# Long-wave charge and Berry-phase polarization

Dear Marta,

A distortion of an insulator, modulated with a small wave vector $\mathbf q$, induces an average charge $\rho(\mathbf q)=-i\mathbf q\cdot d\mathbf P/d\lambda+O(q^2)$ per unit amplitude $\lambda$. Here $d\mathbf P/d\lambda$ belongs to the uniform distortion. I derive this below and show that its electronic part is the derivative of the King-Smith–Vanderbilt Berry-phase polarization.

## Premises and conventions

The electron charge is $-e$ with $e>0$, the spin degeneracy is $s$, and the dimension is $D$. The cell-periodic states obey $H_{\mathbf k}|u_{n\mathbf k}\rangle=E_{n\mathbf k}|u_{n\mathbf k}\rangle$ with $H_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r}$, and are normalized over one cell. Repeated Cartesian indices $a$ are summed, and $\partial_a=\partial/\partial k_a$.

1. The electrons are independent (or Kohn–Sham) particles at zero temperature. A gap separates occupied from empty bands. The occupied bands are nondegenerate, and each has a gauge smooth in $\mathbf k$ and $\lambda$ with $u_{n,\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}$.
2. The uniform distortion keeps the lattice vectors and changes $H_{\mathbf k}$ by $\lambda w_{\mathbf k}$ to first order. The modulated one adds $\lambda W_{\mathbf q}$, which takes $\mathbf k$ to $\mathbf k+\mathbf q$. Between cell-periodic functions it acts as $w_{\mathbf k+\mathbf q,\mathbf k}=w_{\mathbf k}+O(q)$. For a local potential, $W_{\mathbf q}$ is $e^{i\mathbf q\cdot\mathbf r}$ times a periodic function.
3. The macroscopic field is removed: $w$ contains the self-consistent induced potential without its $\mathbf G=0$ Hartree term. $H_{\mathbf k}$ and $w$ are smooth.

A real distortion combines $W_{\mathbf q}$ with its Hermitian conjugate. Linear response adds the two, so I follow $W_{\mathbf q}$ alone.

## Step 1: the induced density

To first order, stationarity of the density matrix $\varrho$ gives $[H,\varrho^{(1)}]+[W_{\mathbf q},\varrho^{(0)}]=0$. Between states of different occupation $f$, therefore,

$$\varrho^{(1)}_{ij}=\frac{f_i-f_j}{E_i-E_j}\,(W_{\mathbf q})_{ij}.$$

The condition $\varrho^2=\varrho$ makes the elements within the occupied space and within the empty space vanish. The average number density is the trace of $\varrho^{(1)}e^{-i\mathbf q\cdot\mathbf r}$ per volume. With $\mathbf k'=\mathbf k+\mathbf q$, occupied $v$ and empty $c$,

$$n(\mathbf q)=s\!\int\!\frac{d^Dk}{(2\pi)^D}\sum_{vc}\left[\frac{\langle u_{v\mathbf k}|u_{c\mathbf k'}\rangle\langle u_{c\mathbf k'}|w_{\mathbf k'\mathbf k}|u_{v\mathbf k}\rangle}{E_{v\mathbf k}-E_{c\mathbf k'}}+\frac{\langle u_{c\mathbf k}|u_{v\mathbf k'}\rangle\langle u_{v\mathbf k'}|w_{\mathbf k'\mathbf k}|u_{c\mathbf k}\rangle}{E_{v\mathbf k'}-E_{c\mathbf k}}\right].\tag{1}$$

## Step 2: the expansion in $\mathbf q$

Let $Q_{\mathbf p}$ project on the empty states at $\mathbf p$, and let $R_n(\mathbf p)=Q_{\mathbf p}(E_{n\mathbf k}-H_{\mathbf p})^{-1}Q_{\mathbf p}$, the inverse being taken in the empty space. The gap makes $R_n$ smooth. In the second term of (1) I relabel $\mathbf k+\mathbf q\to\mathbf k$, which a zone integral of a periodic integrand permits:

$$n(\mathbf q)=s\!\int\!\frac{d^Dk}{(2\pi)^D}\sum_n^{\rm occ}\langle u_n|\,R_n(\mathbf k+\mathbf q)\,w_{\mathbf k+\mathbf q,\mathbf k}+w_{\mathbf k,\mathbf k-\mathbf q}\,R_n(\mathbf k-\mathbf q)\,|u_n\rangle.\tag{2}$$

Write $Q=Q_{\mathbf k}$ and $\Pi=1-Q$. Differentiating $\Pi|u_n\rangle=|u_n\rangle$ gives $(\partial_a\Pi)|u_n\rangle=Q|\partial_au_n\rangle$. Since $Q|u_n\rangle=0$,

$$Q_{\mathbf k\pm\mathbf q}|u_n\rangle=\mp q_a\,Q|\partial_au_n\rangle+O(q^2).$$

Each term of (2) thus carries a factor of order $q$. Everything else may be taken at $\mathbf q=0$, and the $O(q)$ part of $w$ enters $n$ at order $q^2$.

For the uniform distortion, differentiating $(H_{\mathbf k}-E_n)|u_n\rangle=0$ with respect to $\lambda$ and projecting with $Q$ gives $Q|\partial_\lambda u_n\rangle=R_n(\mathbf k)w_{\mathbf k}|u_n\rangle$. Hence

$$n(\mathbf q)=q_a\,s\!\int\!\frac{d^Dk}{(2\pi)^D}\sum_n^{\rm occ}\big[\langle\partial_\lambda u_n|Q|\partial_au_n\rangle-\text{c.c.}\big]+O(q^2).$$

The bracket is $2i\,\mathrm{Im}\langle\partial_\lambda u_n|Q|\partial_au_n\rangle$.

## Step 3: removing the projector

Define $A_{mn}=\langle u_m|\partial_au_n\rangle$ and $B_{mn}=\langle u_m|\partial_\lambda u_n\rangle$ for occupied $m,n$. Orthonormality makes both anti-Hermitian. The part that $Q$ removes is

$$\sum_n\mathrm{Im}\langle\partial_\lambda u_n|\Pi|\partial_au_n\rangle=\mathrm{Im\,Tr}(B^\dagger A)=-\mathrm{Im\,Tr}(BA)=0,$$

because $\mathrm{Tr}(BA)^*=\mathrm{Tr}(A^\dagger B^\dagger)=\mathrm{Tr}(AB)$ is real. So $Q$ can be dropped from the sum. Multiplying $n$ by $-e$ gives $\rho_{\rm el}(\mathbf q)=-iq_a\,dP_a^{\rm el}/d\lambda+O(q^2)$ with

$$\frac{dP_a^{\rm el}}{d\lambda}=e\,s\!\int\!\frac{d^Dk}{(2\pi)^D}\sum_n^{\rm occ}2\,\mathrm{Im}\langle\partial_\lambda u_n|\partial_au_n\rangle.\tag{3}$$

Ions obey the same law. Let ion $j$ of charge $Z_je$ at $\mathbf R_j$ move by $\lambda\mathbf e_je^{i\mathbf q\cdot\mathbf R_j}$. To first order in $\lambda$ the factor $e^{-i\mathbf q\cdot\mathbf R_j}$ in its Fourier component changes by $-i\lambda\mathbf q\cdot\mathbf e_j$. Summing over a cell of volume $\Omega$ gives $\rho_{\rm ion}=-i\mathbf q\cdot(e/\Omega)\sum_jZ_j\mathbf e_j$, which is $-i\mathbf q\cdot d\mathbf P^{\rm ion}/d\lambda$. Adding both parts proves the opening relation.

## Step 4: the Berry phase

For charge $-e$ the King-Smith–Vanderbilt polarization is

$$P_a^{\rm el}(\lambda)=e\,s\!\int\!\frac{d^Dk}{(2\pi)^D}\sum_n^{\rm occ}\mathrm{Im}\langle u_n|\partial_au_n\rangle.\tag{4}$$

The product rule gives

$$\partial_\lambda\,\mathrm{Im}\langle u_n|\partial_au_n\rangle=2\,\mathrm{Im}\langle\partial_\lambda u_n|\partial_au_n\rangle+\partial_a\,\mathrm{Im}\langle u_n|\partial_\lambda u_n\rangle.$$

The factor $e^{-i\mathbf G\cdot\mathbf r}$ in premise 1 does not depend on $\lambda$, so $\langle u_n|\partial_\lambda u_n\rangle$ is periodic in $\mathbf k$. The last term then integrates to zero, and the derivative of (4) is (3).

## Illustration: a gapped Dirac model of hBN

Take a honeycomb sheet with onsite energy $+\Delta$ on boron and $-\Delta$ on nitrogen, hopping $-t$ and bond length $d$. The assumed parameters are $\Delta=$ 3 eV, $t=$ 2.5 eV, $d=$ 0.15 nm and $\beta=-d\ln t/d\ln d=$ 3. All results below are the model's.

The bond directions from boron to nitrogen are $(0,1)$ and $(\pm\sqrt3/2,-1/2)$, and the valleys $\tau=\pm1$ lie at $\mathbf K_\tau=\tau(4\pi/(3\sqrt3d),0)$. Boron moves by $u$ along $x$ relative to nitrogen, so a bond of direction $\hat{\boldsymbol\delta}$ gets the hopping $-t(1+\beta u\hat\delta_x/d)$. The model keeps this change of hopping and holds ions and orbital centres fixed. Expanding the Bloch sum about $\mathbf K_\tau$ to first order in $\mathbf k$ and $u$ gives

$$H_\tau=\hbar v\left[\tau k_x\sigma_x+(k_y+\tau\gamma u)\sigma_y\right]+\Delta\sigma_z,\qquad \hbar v=\tfrac32td,\quad\gamma=\beta/d^2.$$

Two infinite planes, one per valley, replace the zone. The modulated displacement is $u\,e^{iqx}$, with $w=\tau\hbar v\gamma\sigma_y$.

At $u=0$ let $E=\sqrt{\Delta^2+(\hbar vk)^2}$, and let $\mathbf n$ be the unit vector along $(\tau\hbar vk_x,\hbar vk_y,\Delta)$. Primes denote values at $\mathbf k'$. The band projectors are $(1\pm\mathbf n\cdot\boldsymbol\sigma)/2$, so the numerators in (1) add up to $-i\tau\hbar v\gamma(\mathbf n\times\mathbf n')_y$, over the common denominator $-(E+E')$. Since $(\mathbf n\times\mathbf n')_y=\tau\Delta\hbar vq/(EE')$, the two spins and two valleys give

$$n(q)=4iq\gamma\int\!\frac{d^2k}{(2\pi)^2}\frac{(\hbar v)^2\Delta}{EE'(E+E')}.\tag{5}$$

As $q\to0$ the integrand becomes $(\hbar v)^2\Delta/(2E^3)$, whose integral is $1/(4\pi)$ for $\Delta>0$. Thus $n\to iq\gamma/\pi$, and with $\rho=-en$

$$\frac{dP_x}{du}=\frac{e\gamma}{\pi},\qquad Z=\frac{A}{e}\frac{dP_x}{du}=\frac{3\sqrt3\,\beta}{2\pi},$$

where $P_x$ is a dipole per area and $A=3\sqrt3d^2/2$ is the cell area. The numbers are $dP_x/du=$ 42.4 $e/\mathrm{nm}^2$ and $Z=$ 2.48.

Now let the displacement be $u_0\cos qx$ with $u_0=$ 0.001 nm and a wavelength of 5 nm. The long-wave law gives the charge density $q\,u_0\,(dP_x/du)\sin qx$, of amplitude 0.05333 $e/\mathrm{nm}^2$. To test it, evaluate (5) at this finite $q$. With $\eta=\hbar vq/\Delta$, $\mathbf x=\hbar v(\mathbf k+\mathbf q/2)/\Delta$ and $\varepsilon_\pm=\sqrt{1+|\mathbf x\pm\eta\hat{\mathbf x}/2|^2}$, where $\hat{\mathbf x}$ is the unit vector along $x$, the ratio of (5) to its long-wave form is

$$\frac1\pi\int\frac{d^2x}{\varepsilon_+\varepsilon_-(\varepsilon_++\varepsilon_-)}.$$

Here $\eta=$ 0.236 and the ratio is 0.9954, so the full amplitude is 0.05309 $e/\mathrm{nm}^2$.

The full amplitude falls below the long-wave line as $q$ grows, and the smaller $\Delta$ is, the sooner it does so, although the line itself is the same for every $\Delta$. The curves show the amplitude of the charge density against $q$, from the long-wave law and from (5) for three values of $\Delta$, with $t=$ 2.5 eV, $d=$ 0.15 nm, $\beta=$ 3 and $u_0=$ 0.001 nm held fixed. The vertical line marks the wavelength of 5 nm used above.

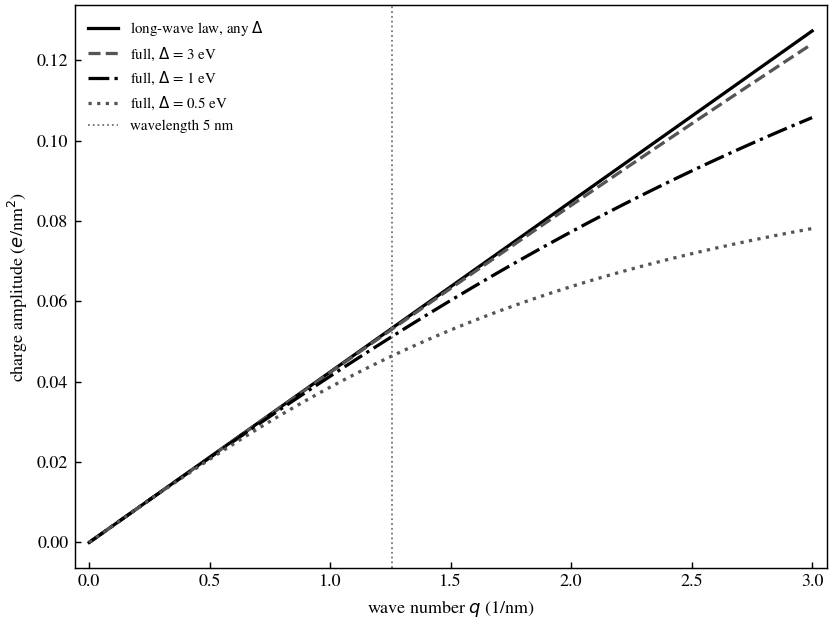

